ANGULAR ACCEPTANCE OF A NEAR-NORMAL MULTILAYER MIRROR

Conventions

A multilayer mirror fills the half-space z > 0, and its permittivity repeats with period d along z. Light of vacuum wavelength λ and wavenumber k = 2π/λ arrives from vacuum. The angle θ is measured from the surface normal in vacuum. The mean relative permittivity of the stack is n̄², with n̄ real and sin θ < n̄. The angle φ inside the mean medium follows from Snell's law, n̄ sin φ = sin θ. Angles in formulas are in radians.

Each solution stops at least once to ask for a prediction. Write yours down before reading on.

PROBLEM 1. How does the peak wavelength move with angle?

Every period reflects a weak wave with the same reflection phase. Find the wavelength λp(θ) at which waves from neighbouring periods differ in path by one wavelength.

Solution

Compare two planes a distance d apart. The wave reflected at the deeper plane travels d/cos φ down and d/cos φ up, an optical length of 2n̄d/cos φ.

Predict: this length grows with tilt. Does the peak wavelength therefore grow?

The other wave has to be counted too. The deeper wave returns to the upper plane displaced sideways by 2d tan φ. To reach the same phase front, the wave reflected at the upper plane advances by 2d tan φ sin φ, an optical length of 2n̄d tan φ sin φ. The difference is

2n̄d/cos φ − 2n̄d tan φ sin φ = 2n̄d (1 − sin²φ)/cos φ = 2n̄d cos φ.

Setting it equal to λ gives

λp(θ) = 2n̄d cos φ = 2d √(n̄² − sin²θ).

The peak wavelength falls with tilt. For n̄ = 1 it falls as cos θ. For small angles

λp(θ) ≈ λp(0) [1 − θ²/(2n̄²)].

The shift is quadratic in θ, so a tolerated shift proportional to w will give an angle proportional to √w.

PROBLEM 2. How wide is the reflection band at each angle?

Take the permittivity ε(z) = n̄² + a cos(2πz/d) with a real and positive and much smaller than n̄². The light is s-polarised: its electric field is perpendicular to the plane of incidence. Keep the two waves that the first-order Bragg condition couples, and find the range of λ in which the stack reflects all the light.

Solution

Write the field as E(z) exp(ikx sin θ). The wave equation becomes

E″ + k² [ε(z) − sin²θ] E = 0.

Let K = π/d, β² = k²(n̄² − sin²θ) and C = k²a/2. The trial field is

E = A exp[i(q + K)z] + B exp[i(q − K)z].

The cosine in ε(z) is half the sum of exp(2iKz) and exp(−2iKz), so it turns each wave into the other with strength C. Dropping the further harmonics leaves

[β² − (K + q)²] A + C B = 0,
C A + [β² − (K − q)²] B = 0.

Predict: what must happen to q if no light is to travel into the stack?

A nonzero solution needs a vanishing determinant:

q⁴ − 2q²(β² + K²) + (β² − K²)² − C² = 0.

This is a quadratic equation for q². Its discriminant is positive, so both roots are real. The larger root is at least half their sum, β² + K², and so exceeds K². It is discarded, because q is defined up to multiples of 2π/d and is chosen with a real part between −K and K. The sum of the roots is positive, so the smaller root has the sign of their product. It is negative when

|β² − K²| < C.

Then q is imaginary, and the field in the half-infinite stack decays with depth. For real ε(z) the wave equation keeps Im(E* E′), which is proportional to the energy flux along z, independent of z. The flux vanishes deep inside, so it vanishes at the surface as well, and all the light is reflected.

Divide the condition by k² and use K/k = λ/(2d). The band edges are

λ±(θ) = 2d √(n̄² − sin²θ ± a/2).

Define w = a/(2n̄²). Then

λ±(θ) = 2n̄d √(cos²φ ± w).

At normal incidence the full width divided by the peak wavelength is

√(1 + w) − √(1 − w) = w + w³/8 + …,

so w is the relative full bandwidth to leading order.

PROBLEM 3. What does a mirror centred at normal incidence accept?

The light has a fixed wavelength λ₀. An angle counts as accepted when λ₀ lies in the band at that angle. First write the condition for any period, then choose the period so that λ₀ = λp(0).

Solution

Predict: as the mirror tilts, the band slides towards short wavelengths. Which of its two edges reaches λ₀ first?

Measure the choice of period by the detuning

D = 1 − [λ₀/(2n̄d)]².

The band condition from Problem 2, divided by n̄², reads |cos²φ − (1 − D)| ≤ w, or

D − w ≤ sin²φ ≤ D + w.

A band in wavelength has become a band in sin²φ, of full width 2w. Centring at normal incidence means D = 0. The lower bound is then negative and excludes nothing. The upper bound, which belongs to the long-wavelength edge λ₊, gives sin²φ = w. With sin θ = n̄ sin φ,

sin θc = n̄ √w.

For small w and n̄ close to 1 this is θc ≈ √w.

Half of the available interval, from −w to 0, lies at negative sin²φ, where there are no real angles. The next problem puts that half to use.

PROBLEM 4. Which period gives the widest cone?

The mirror must accept every angle from normal incidence out to some limit. Choose d for fixed λ₀, n̄ and w so that this limit is as large as possible.

Solution

Predict: should the period be longer or shorter than in the centred design?

The cone contains normal incidence when D − w ≤ 0, which means D ≤ w. Its limit is sin²φ = D + w, which grows with D. The best choice is therefore D = w, and it gives sin²φ = 2w:

sin θe = n̄ √(2w).

For small w and n̄ close to 1 this is θe ≈ √(2w).

The corresponding period follows from 1 − [λ₀/(2n̄d)]² = w:

d = λ₀ / [2n̄ √(1 − w)].

It is longer than the centred period λ₀/(2n̄). At normal incidence λ₀ sits at the short-wavelength edge λ₋. Tilting brings the peak down to λ₀ at sin²φ = D = w, which is the angle at which the centred design stopped accepting. Tilting further brings λ₊ down to λ₀ at sin²φ = 2w.

Now test the opposite choice. With D = −w, normal incidence lies at the long-wavelength edge, the upper bound becomes sin²φ = 0, and any tilt leaves the band. The direction of the shift matters as much as its size.

What has been gained? The projected solid angle of a cone is the integral of cos θ over its solid angle, and it equals π sin²θ at half-angle θ. It doubles, from πn̄²w to 2πn̄²w, while the limiting sine grows by √2.

PROBLEM 5. Does the rule depend on how the band changes with angle?

In Problem 2 the relative width of the band varies with angle, because w stands beside cos²φ under the root. Replace this by another premise: at every angle the band runs from λp(1 − w/2) to λp(1 + w/2), with λp = 2n̄d cos φ and constant w. Find both acceptance limits again.

Solution

Predict: will the leading terms change, or the corrections to them?

In the centred design λ₀ = 2n̄d. The long-wavelength edge reaches λ₀ when cos φ (1 + w/2) = 1, which gives

tan φc = √(w + w²/4),
φc = √w (1 − 5w/24 + …).

In the edge design λ₀ = 2n̄d (1 − w/2), so

cos φe = (1 − w/2)/(1 + w/2).

Use tan²(φ/2) = (1 − cos φ)/(1 + cos φ). The numerator becomes w and the denominator 2, both over 1 + w/2, hence

tan(φe/2) = √(w/2),
φe = √(2w) (1 − w/6 + …).

The band of Problem 2 gives instead

φc = arcsin √w = √w (1 + w/6 + …),
φe = arcsin √(2w) = √(2w) (1 + w/3 + …).

The two premises share the leading terms √w and √(2w). They differ by relative corrections of order w.

PROBLEM 6. A Mo/Si projection mirror at 13.5 nm

Model the mirror by the lossless, half-infinite stack of Problem 2, with an assumed relative bandwidth w = 0.04 and an assumed mean index n̄ = 0.97. Find the periods and acceptance angles of both designs, and check the wider one with more waves.

Solution

Predict: by how much must the period grow to move normal incidence from the band centre to the band edge? Decide first whether the relative change is nearer to w or to w/2.

The centred period is λ₀/(2n̄) = 6.959 nm. The edge design needs 7.102 nm, which is 0.143 nm more. Since 1/√(1 − w) ≈ 1 + w/2, the relative change is w/2 to leading order.

The bands at normal incidence show what the change does:

Centred design: from 13.23 nm to 13.77 nm.
Edge design: from 13.50 nm to 14.05 nm.

The acceptance half-angles in vacuum are, in degrees:

Centred design
  short rule √w: 11.46
  band of Problem 2: 11.19
  constant relative width, Problem 5: 11.02

Edge design
  short rule √(2w): 16.21
  band of Problem 2: 15.92
  constant relative width, Problem 5: 15.60

The last line of each group uses the period that its own premise prescribes. The short rules set n̄ = 1 and replace the sine by the angle.

Both bands slide towards short wavelengths with tilt, and each design stops accepting where its upper edge λ₊ falls to λ₀, at θc = 11.2 degrees for the centred design and θe = 15.9 degrees for the edge design. The curves are the band edges λ±(θ) of Problem 2 for the two periods, with w = 0.04 and n̄ = 0.97 held fixed, and the horizontal line marks λ₀ = 13.5 nm.

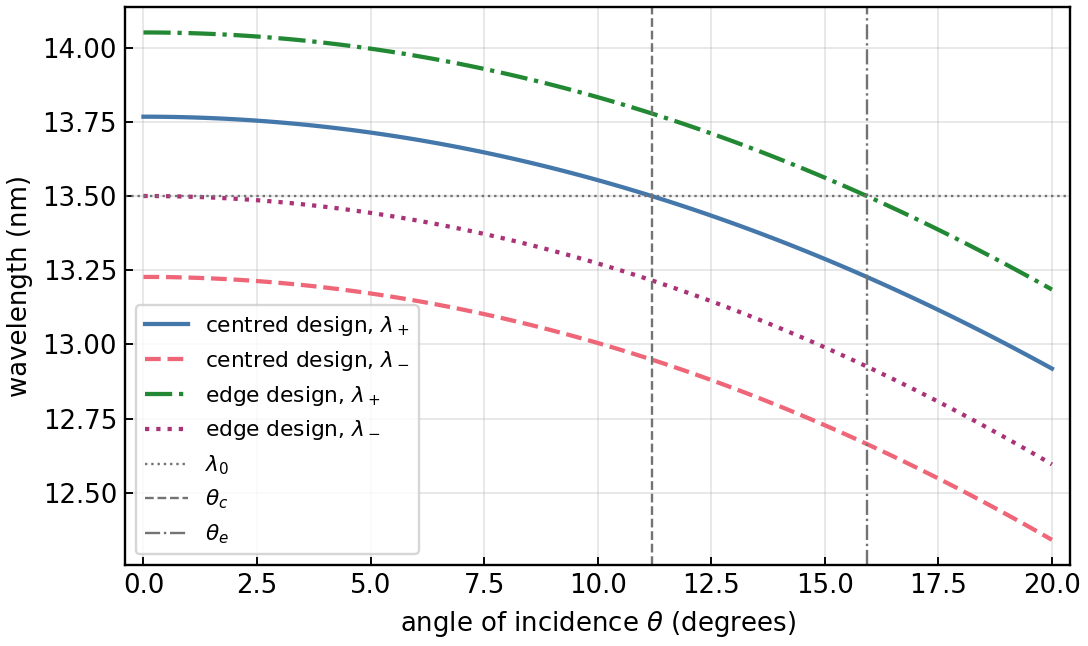

One step remains to be checked: Problem 2 dropped the further harmonics.

Predict: at a band edge q = 0. Which waves should join exp(±iKz) first?

The cosine in ε(z) changes a wavenumber by 2π/d, twice K, so the next waves are exp(±3iKz) and exp(±5iKz). Divide the wave equation by k² and insert the waves exp(imKz) with m = ±1, ±3, ±5. Then sin²θ is an eigenvalue of a 6 × 6 matrix. Its diagonal elements are n̄² − m²[λ₀/(2d)]², and neighbouring values of m are coupled by a/2 = n̄²w.

First set sin θ = 0 and solve for the period at which normal incidence lies at the short-wavelength edge. The result is 7.101 nm. Then keep this period and take the largest eigenvalue, which marks the outer limit. It gives θ = 15.92 degrees, beside 15.92 degrees from two waves.

For this model mirror, the move to the band edge raises the accepted half-angle from 11.2 to 15.9 degrees, in line with the small-angle rules √w and √(2w).